The Born–Haber criterion for an auride M⁺Au⁻

STATEMENT AND CONVENTIONS

At the formula. For the reaction M(s) + Au(s) → MAu(s), with an ionic crystal as the product, the enthalpy of formation per formula unit is

ΔHf = Hsub(M) + Hsub(Au) + IE − EA − U,   U = (AK/r₀)(1 − 1/n).   (1)

Here K = e²/(4πε₀), e is the elementary charge, r₀ the equilibrium distance between nearest unlike ions, A the Madelung constant referred to that distance, and n the Born exponent. The crystal lies below the separate elements when ΔHf < 0, that is, when

EA > EAc = Hsub(M) + Hsub(Au) + IE − U.   (2)

At the word "enthalpy". Temperature and pressure are zero, and the nuclei are at rest, without zero-point motion. Enthalpy, Gibbs energy and energy then coincide, so the sign of ΔHf decides the direction of the reaction. "Stable" means stable against the two solid elements.

At the signs. The sublimation enthalpy Hsub is the positive energy needed to move one atom from the solid element into the gas. The ionisation energy is IE = E(M⁺) − E(M) and the electron affinity is EA = E(Au) − E(Au⁻), with a free electron at rest as the zero. A bound anion has EA > 0. The lattice energy U is the energy needed to separate the crystal into gaseous ions.

At the structure. In the CsCl structure the cations occupy the corners of cubes of edge a, and the anions occupy the centres. The nearest unlike ions are half a body diagonal apart, r = √3 a/2. The ions interact as point charges and through pair repulsions that fall as the inverse nth power of the distance. We take n > 3, so that the lattice sum of the repulsions converges.

FIRST DERIVATION: A CYCLE THROUGH THE GASEOUS IONS

At the cycle. Energy is a function of state, so by Hess's law the reaction may be replaced by four steps with the same beginning and end.

Step 1: M(s) + Au(s) → M(g) + Au(g), at a cost Hsub(M) + Hsub(Au).
Step 2: M(g) → M⁺(g) + e⁻, at a cost IE.
Step 3: Au(g) + e⁻ → Au⁻(g), at a cost −EA.
Step 4: M⁺(g) + Au⁻(g) → MAu(s), at a cost −U.

The electron released in step 2 is consumed in step 3. The four costs add up to the first part of (1), and U remains to be found.

At the order of summation. The Coulomb terms fall as 1/R with distance R, while the number of ions in a shell of fixed thickness grows as R². The sum over ions therefore does not converge absolutely, and a grouping has to be prescribed. Divide each cation among the eight cubes that meet at it. Each cell then has −e at its centre and +e/8 at each corner. Its total charge is zero, and its cubic symmetry, inversion included, removes the multipoles of orders 1, 2 and 3. The potential of a cell thus falls as R⁻⁵ and the interaction of two cells as R⁻⁹, so the sum over cells converges absolutely.

At the Madelung constant. Let z be the charges of a cell in units of e, and u their positions in units of a. The interaction of a cell with its copy displaced by a times the integer vector m is, in units of K/a,

W(m) = Σ z z′/|m + u′ − u|.

The sum runs over the nine charges of each cell. Pairs at the same point are left out, since they belong to one ion. The Coulomb energy per formula unit is (K/2a) Σ W(m), with m = 0 included; the factor 1/2 corrects for counting each pair twice. Writing this energy as −AK/r gives

A = −(√3/4) Σ W(m).   (3)

Keeping the vectors m whose components lie between −N and N gives 1.76729 for N = 1, 1.76262 for N = 2 and 1.76267 for N = 3.

At the factor 1 − 1/n. Every distance in the lattice is proportional to r, so the repulsions add up to B/rⁿ per formula unit, with a constant B > 0. Relative to the gaseous ions the energy is

E(r) = −AK/r + B/rⁿ.

At zero pressure dE/dr vanishes at r₀:

AK/r₀² − nB/r₀ⁿ⁺¹ = 0,   so   B/r₀ⁿ = AK/(n r₀).

The repulsion thus cancels the fraction 1/n of the Coulomb attraction. The second derivative at r₀ is (n − 1)AK/r₀³, which is positive, so this is a minimum with respect to uniform dilation. Hence U = −E(r₀) = (AK/r₀)(1 − 1/n), which completes (1). Solving ΔHf < 0 for EA gives (2).

SECOND DERIVATION: CHARGING THE LATTICE IN PLACE

At the path. Start from the free neutral atoms, obtained at the cost Hsub(M) + Hsub(Au), and arrange them on a CsCl lattice of arbitrarily large spacing. Let each M site lack an electron with probability q, and each Au site carry an extra electron with probability q, all independently. The mean internal energy of the sites is then q(IE − EA) per formula unit. By independence, the mean Coulomb energy of two different sites is that of their mean charges, +qe or −qe. The repulsion is taken to be independent of q. We raise q from 0 to 1, keep the spacing in equilibrium throughout, and add up the work.

At the potential that drives the transfer. Solve Poisson's equation, ∇²φ = −ρ/ε₀, for a potential with the period of the lattice and zero mean. Measure distances s in units of a and potentials in units of qe/(4πε₀a). Write each point charge as a normalised Gaussian cloud exp(−πs²) plus a neutral remainder, the point charge minus its cloud. A positive cloud has the potential erf(√π s)/s, which tends to 2 at its centre. Its remainder has the potential erfc(√π s)/s.

At the Fourier series. The wave vectors of the lattice are 2πg/a, where g = (h, k, l) has integer components. With a cation at the origin, the clouds have the Fourier coefficients

ρ(g) = (qe/a³)[1 − (−1)^(h+k+l)] exp(−πg²).

These vanish for even h + k + l, including g = 0. Poisson's equation divides each of the others by ε₀(2πg/a)². In the chosen units the clouds therefore produce at the origin the potential

T₁ = (2/π) Σ exp(−πg²)/g²,   summed over odd h + k + l.

At the self-potential. An ion does not act on itself, so the contribution 2 of its own cloud is subtracted. The remainders of the other ions contribute −T₂ + T₃, where T₂ is the sum of erfc(√π s)/s over the anions and T₃ is the same sum over the other cations. The potential at a cation is then

φ₊ = −β qe/(4πε₀a),   β = 2 − T₁ + T₂ − T₃.   (4)

The terms with g² ≤ 5 and s² ≤ 5 give T₁ = 0.165202, T₂ = 0.277097 and T₃ = 0.076533, so β = 2.03536. Define A′ = √3 β/2 = 1.76267. A shift by half a body diagonal reverses all charges, so the potential at an anion is φ₋ = −φ₊, and

e(φ₊ − φ₋) = −2qA′K/r.

At the spacing along the path. The attractive force conjugate to r scales as q²/r², and the repulsive force as 1/rⁿ⁺¹. Their balance keeps q²rⁿ⁻¹ constant. Since r = r₀ at q = 1,

r(q) = r₀ q^(−2/(n−1)).   (5)

The spacing diverges as q → 0, so the path does begin at the free atoms.

At the work. Raising q by dq adds the charge e dq to each M site and −e dq to each Au site. The accompanying change of spacing costs no work, because the forces balance. With H(q) the energy relative to the solid elements,

dH/dq = IE − EA + e(φ₊ − φ₋) = IE − EA − 2(A′K/r₀) q^((n+1)/(n−1)).

Integration from H(0) = Hsub(M) + Hsub(Au) gives

H(q) = Hsub(M) + Hsub(Au) + q(IE − EA) − (A′K/r₀)(1 − 1/n) q^(2n/(n−1)).   (6)

At q = 1 this is (1) with A′ in place of A, and H(1) < 0 is (2). The factor 1 − 1/n now arises because the charge is transferred at spacings larger than r₀, where the potential is weaker.

At the equality of the two constants. The absolutely convergent cell sum of the first derivation gives a periodic potential that obeys the same Poisson equation as the Fourier solution at q = 1. Their difference is periodic and harmonic, hence constant, and drops out of φ₊ − φ₋. Both give the Coulomb energy per formula unit as e(φ₊ − φ₋)/2, so A′ = A.

At partial transfer. The exponent 2n/(n − 1) exceeds 1, so H(q) is concave and lies on or above the chord (1 − q)H(0) + qH(1). Since H(0) > 0, no intermediate q makes H negative if H(1) ≥ 0. Within this model a crystal that fails (2) cannot be stabilised by transferring a fraction of an electron.

THE CRITERION IN A MODEL OF CsAu

At the inputs. Take the CsCl structure with the given lattice constant a = 4.26 Å. The other parameters are assumed: Hsub(M) = 0.8 eV, Hsub(Au) = 3.8 eV, IE = 3.9 eV, EA = 2.3 eV and n = 12. All the following results belong to this model.

At the balance. The nearest-neighbour distance is r₀ = 3.689 Å. The Coulomb attraction is C = AK/r₀ = 6.880 eV, and the repulsion reduces it to U = 6.307 eV. Making the gaseous ions costs

D = Hsub(M) + Hsub(Au) + IE − EA = 6.200 eV.

Therefore ΔHf = D − U = -0.107 eV, and EAc = 2.193 eV. The assumed affinity exceeds the critical value by 1.7 percent of U.

At the narrow margin. At fixed r₀, with B adjusted to keep equilibrium there, ΔHf vanishes for n = C/(C − D) = 10.1; a smaller exponent makes the model crystal unstable. At fixed n, U is proportional to 1/a, and ΔHf vanishes at the lattice constant aU/D = 4.33 Å; a larger one also makes it unstable.

At the relativistic share. Write EA = EA₀ + δ, where EA₀ is the affinity in the limit of infinite speed of light, and assume a relativistic increment δ = 1.0 eV. With every other term held fixed, EA₀ = 1.3 eV gives ΔHf = +0.893 eV. Under this condition the increment decides the sign: the model auride is stable with it and unstable without it.

The energy H(q) of (6) is plotted against the transferred charge q for EA = 2.3 eV and for EA₀ = 1.3 eV, with U = 6.307 eV and all other terms the same. Both curves start from the free atoms at 4.6 eV, pass through a maximum and end at their values of ΔHf; the one with the increment drops below zero only close to full transfer. The curve for EA₀ stays on or above its chord, so it is positive at every q.

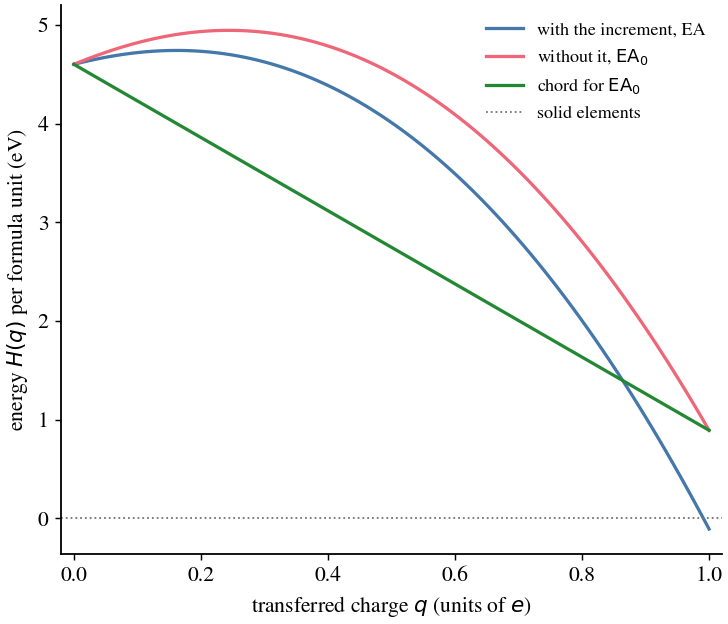

At "every other term held fixed". The energy of the free gold atom cancels from Hsub(Au) − EA, which equals E(Au⁻) minus the energy per atom of the metal. The relativistic effect on ΔHf thus involves the metal as well as the anion. Suppose relativity also raises Hsub(Au) by σ and U by ΔU, with the terms of M unchanged. The nonrelativistic enthalpy of formation is then ΔHf + δ − σ + ΔU. It is positive, and the stability is due to relativity, when σ − ΔU < δ + ΔHf = 0.893 eV.

WHAT EACH ROUTE ASSUMES

At the shared premises. Both routes take static nuclei at zero temperature and pressure, the CsCl structure, and a final state with charges +e and −e. The ions keep their free-ion internal energies, and their interaction consists of the point-charge term and a repulsion with a single exponent. Both take r₀ as an input and require it to be the equilibrium distance of that interaction. Both compare the crystal with the solid elements and with no other phase.

At the first route. It needs Hess's law, the pair energy E(r) of fully charged ions, and the definition of the infinite crystal as the limit of blocks of neutral cells without dipole or quadrupole moments. It makes no assumption about partly charged sites, and it yields no statement about them.

At the second route. It needs a periodic potential, which means zero macroscopic electric field, and a continuous family of states in mechanical equilibrium. Along that family the sites are occupied independently and the repulsion does not depend on q. The end value H(1) depends on the final state alone, since energy is a function of state. The shape of (6), and with it the exclusion of partial transfer, rests on these additional premises.